# Precision of wafer translation, rotation and magnification from a ring of marks

## Problem

A GaAs wafer of diameter 150 mm carries $N=6$ two-axis alignment marks, equally spaced on a centred ring of radius $R$ = 60 mm. The origin is the wafer centre, with $x$ to the right and $y$ upward. Mark $k$ has the known nominal position

$$x_k=R\cos\varphi_k,\qquad y_k=R\sin\varphi_k,\qquad \varphi_k=\frac{2\pi k}{N},\qquad k=0,\dots,N-1 .$$

The alignment sensor reports the displacement $(u_k,v_k)$ along $x$ and $y$, defined as measured minus nominal position. The readings, made up for this exercise, are:

| $k$ | $x_k$ (mm) | $y_k$ (mm) | $u_k$ (nm) | $v_k$ (nm) |
|---|---|---|---|---|
| 0 | 60.0 | 0 | 135 | 18 |
| 1 | 30.0 | 52.0 | 37 | 83 |
| 2 | -30.0 | 52.0 | -43 | 25 |
| 3 | -60.0 | 0 | -46 | -66 |
| 4 | -30.0 | -52.0 | 29 | -130 |
| 5 | 30.0 | -52.0 | 131 | -85 |

Take the displacements to follow the linear four-parameter model

$$u_k=T_x+Mx_k-\theta y_k+\varepsilon_{xk},\qquad v_k=T_y+My_k+\theta x_k+\varepsilon_{yk}. \tag{1}$$

Here $T_x$ and $T_y$ are the translations of the wafer centre, $M$ is the magnification (positive for expansion) and $\theta$ is the rotation (positive counterclockwise). A slope of 1 nm/mm is 1 ppm of magnification or 1 µrad of rotation.

The noise terms $\varepsilon$ have zero mean, are independent between marks and between axes, and share one standard deviation $s$. We assume $s$ = 6 nm for a model sensor, so the precisions found below belong to that model.

1. Derive the least-squares estimates of the four parameters and their covariance matrix.
2. Evaluate the estimates and their standard deviations.
3. Estimate $s$ from the fit residuals.
4. Find the $3\sigma$ error per axis of the fitted correction at the wafer edge. How many marks on this ring bring it within a budget of $L$ = 10 nm?
5. Find the precision that remains if mark 0 is lost.

## Solution

### 1. Estimates and covariance

Stack the $2N$ readings in a vector $\mathbf d$ and the parameters in $\boldsymbol\beta=(T_x,T_y,M,\theta)^{\mathsf T}$. Equation (1) becomes $\mathbf d=A\boldsymbol\beta+\boldsymbol\varepsilon$, where each mark contributes two rows to $A$:

$$\begin{pmatrix}1&0&x_k&-y_k\\0&1&y_k&x_k\end{pmatrix}.$$

Setting the gradient of $|\mathbf d-A\boldsymbol\beta|^2$ to zero gives the normal equations $A^{\mathsf T}A\,\hat{\boldsymbol\beta}=A^{\mathsf T}\mathbf d$, where a hat marks an estimate. The estimation error is therefore

$$\hat{\boldsymbol\beta}-\boldsymbol\beta=(A^{\mathsf T}A)^{-1}A^{\mathsf T}\boldsymbol\varepsilon .$$

Its mean is zero, so the fit is unbiased. The noise has covariance $s^2I$, with $I$ the identity matrix, and the estimates have covariance

$$C=(A^{\mathsf T}A)^{-1}A^{\mathsf T}(s^2I)A(A^{\mathsf T}A)^{-1}=s^2(A^{\mathsf T}A)^{-1}. \tag{2}$$

For any layout of $N$ marks, define $S_x=\sum x_k$, $S_y=\sum y_k$ and $Q=\sum(x_k^2+y_k^2)$. Multiplying out the columns gives

$$A^{\mathsf T}A=\begin{pmatrix}N&0&S_x&-S_y\\0&N&S_y&S_x\\S_x&S_y&Q&0\\-S_y&S_x&0&Q\end{pmatrix}. \tag{3}$$

The entry linking $M$ and $\theta$ vanishes mark by mark, because $x_k(-y_k)+y_kx_k=0$.

On the ring, $Q=NR^2$. For $N\ge2$ the number $z=e^{2\pi i/N}$ differs from 1 and obeys $z^N=1$, so the geometric series gives

$$S_x+iS_y=R\sum_{k=0}^{N-1}z^k=R\,\frac{z^N-1}{z-1}=0 .$$

Matrix (3) is then diagonal, with entries $N$, $N$, $NR^2$, $NR^2$, and equation (2) yields

$$\boxed{\operatorname{var}\hat T_x=\operatorname{var}\hat T_y=\frac{s^2}{N},\qquad \operatorname{var}\hat M=\operatorname{var}\hat\theta=\frac{s^2}{NR^2}} \tag{4}$$

All four estimates are uncorrelated. The premises are model (1), independent zero-mean noise of equal variance, and $N\ge2$ equally spaced marks on a centred ring.

To write out the estimates, resolve each reading into a radial part $a_k$ and a tangential part $b_k$:

$$a_k=u_k\cos\varphi_k+v_k\sin\varphi_k,\qquad b_k=-u_k\sin\varphi_k+v_k\cos\varphi_k .$$

The components of $A^{\mathsf T}\mathbf d$ are $\sum u_k$, $\sum v_k$, $R\sum a_k$ and $R\sum b_k$. Dividing by the diagonal entries gives

$$\hat T_x=\bar u,\qquad \hat T_y=\bar v,\qquad \hat M=\frac{\bar a}{R},\qquad \hat\theta=\frac{\bar b}{R}, \tag{5}$$

where a bar is the mean over the marks. Magnification is thus the mean radial displacement divided by the lever arm $R$, and rotation is the mean tangential displacement divided by $R$.

### 2. Numerical values

The resolved readings are:

| $k$ | $a_k$ (nm) | $b_k$ (nm) |
|---|---|---|
| 0 | 135 | 18 |
| 1 | 90.4 | 9.46 |
| 2 | 43.2 | 24.7 |
| 3 | 46 | 66 |
| 4 | 98.1 | 90.1 |
| 5 | 139 | 70.9 |

Equation (5) gives

$$\hat T_x=\frac{243\ \text{nm}}{6}=40.5\ \text{nm},\qquad \hat T_y=\frac{−155\ \text{nm}}{6}=−25.8\ \text{nm},$$

$$\hat M=\frac{91.95\ \text{nm}}{60\ \text{mm}}=1.533\ \text{ppm},\qquad \hat\theta=\frac{46.54\ \text{nm}}{60\ \text{mm}}=0.776\ \mu\text{rad}.$$

The standard deviations follow from equation (4):

$$\sigma_T=\frac{6\ \text{nm}}{\sqrt6}=2.45\ \text{nm},\qquad \sigma_M=\sigma_\theta=\frac{2.45\ \text{nm}}{60\ \text{mm}}=0.0408\ \text{nm/mm}.$$

The magnification is therefore known to 0.0408 ppm and the rotation to 0.0408 µrad, each at one standard deviation.

### 3. Noise from the residuals

The matrix $H=A(A^{\mathsf T}A)^{-1}A^{\mathsf T}$ is symmetric, satisfies $H^2=H$ and $HA=A$, and has trace 4. The residual vector is $\mathbf e=\mathbf d-A\hat{\boldsymbol\beta}=(I-H)\boldsymbol\varepsilon$, so its expected squared length is

$$\operatorname{E}|\mathbf e|^2=s^2\operatorname{tr}(I-H)=(2N-4)s^2 .$$

For $N>2$, the quantity $\hat s^2=|\mathbf e|^2/(2N-4)$ is thus an unbiased estimate of $s^2$. The normal equations make $\mathbf e$ orthogonal to $A\hat{\boldsymbol\beta}$, and Pythagoras' theorem gives

$$|\mathbf e|^2=\sum_k(u_k^2+v_k^2)-N\left(\bar u^2+\bar v^2+\bar a^2+\bar b^2\right).$$

With unrounded means, the two terms are 77880.0 nm² and 77577.0 nm², which leaves 303 nm². Eight degrees of freedom give $\hat s$ = 6.15 nm, within a tenth of the assumed value. The remaining parts use the assumed $s$.

### 4. Error of the correction across the wafer

Let $\delta$ denote estimate minus true value. At a point $(x,y)$ the fitted correction is in error by

$$\delta u=\delta T_x+x\,\delta M-y\,\delta\theta,\qquad \delta v=\delta T_y+y\,\delta M+x\,\delta\theta . \tag{6}$$

The four parameter errors are uncorrelated, so the variances of the terms add. With $r^2=x^2+y^2$, both axes have the variance

$$\sigma^2(r)=\frac{s^2}{N}\left(1+\frac{r^2}{R^2}\right). \tag{7}$$

This grows with $r$ and is largest at the wafer edge, $r_w$ = 75 mm.

| Position | $r$ (mm) | $\sigma$ (nm) | $3\sigma$ (nm) |
|---|---|---|---|
| Centre | 0 | 2.45 | 7.35 |
| Mark ring | 60 | 3.46 | 10.4 |
| Edge | 75 | 3.92 | 11.8 |

The edge value exceeds the budget of 10 nm. Enlarging the ring cannot close the gap: even with $R=r_w$, six marks give $3\sigma=3s\sqrt{2/6}$ = 10.4 nm.

Solving $3\sigma(r_w)\le L$ for the number of marks at the original radius gives

$$N\ge\frac{9s^2}{L^2}\left(1+\frac{r_w^2}{R^2}\right)=8.30.$$

The smallest sufficient ring has nine equally spaced marks, for which the edge value is $3\sigma$ = 9.60 nm.

### 5. Loss of one mark

Removing mark 0, at $(R,0)$, leaves five marks with $S_x=-R$, $S_y=0$ and $Q=5R^2$. Matrix (3) splits into two identical blocks, one for $(T_x,M)$ and one for $(T_y,\theta)$. By equation (2), each pair has the covariance matrix

$$s^2\begin{pmatrix}5&-R\\-R&5R^2\end{pmatrix}^{-1}=\frac{s^2}{24R^2}\begin{pmatrix}5R^2&R\\R&5\end{pmatrix}.$$

Each parameter variance rises by the factor $(5/24)/(1/6)=5/4$, giving $\sigma_T$ = 2.74 nm and $\sigma_M=\sigma_\theta$ = 0.0456 nm/mm. Because the centroid of the marks has left the wafer centre, the two estimates in each pair now have a correlation coefficient of $+1/5$.

Including these covariances in equation (6) gives, for either axis,

$$\sigma^2(x,y)=\frac{s^2}{24}\left(5+\frac{2x}{R}+\frac{5r^2}{R^2}\right).$$

The maximum on the wafer lies at $(r_w,0)$, the edge point nearest the lost mark. There $3\sigma$ = 14.4 nm, compared with 11.8 nm for the complete ring.

Losing mark 0 raises the error mainly on its own side of the wafer and moves the minimum to the centroid of the remaining marks, $x=-R/5$. The curves show the $3\sigma$ error per axis along the diameter $y=0$, for $R$ = 60 mm and the assumed $s$ = 6 nm. The complete six-mark ring meets the budget of 10 nm only within 55 mm of the centre, whereas nine marks meet it out to the edge.

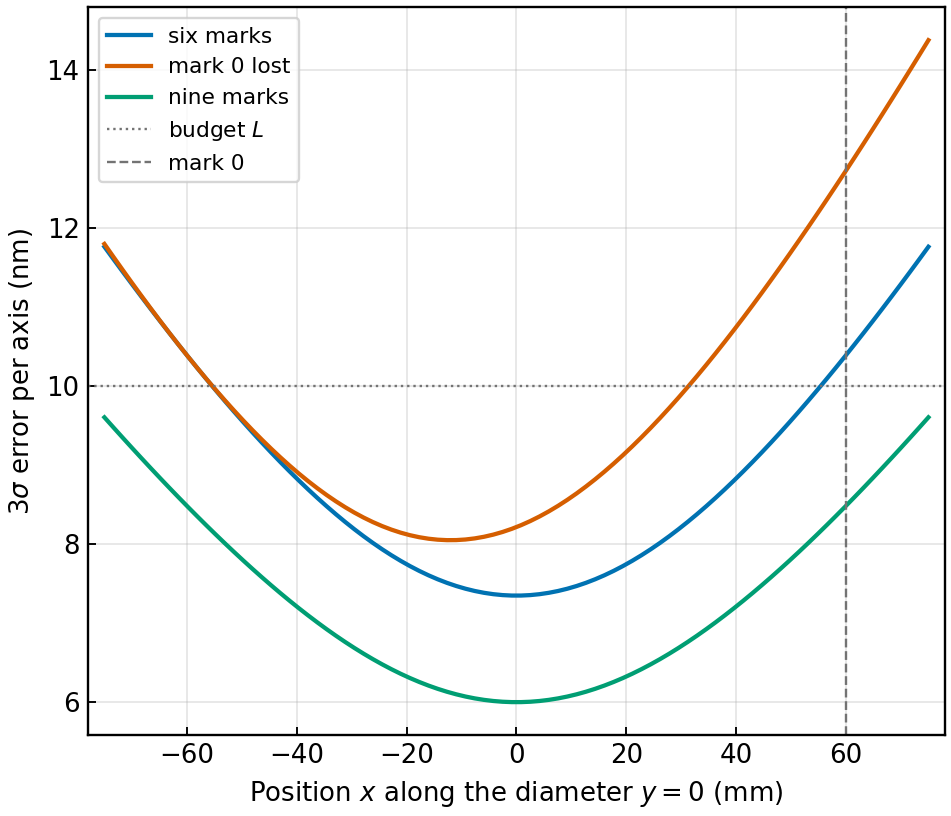

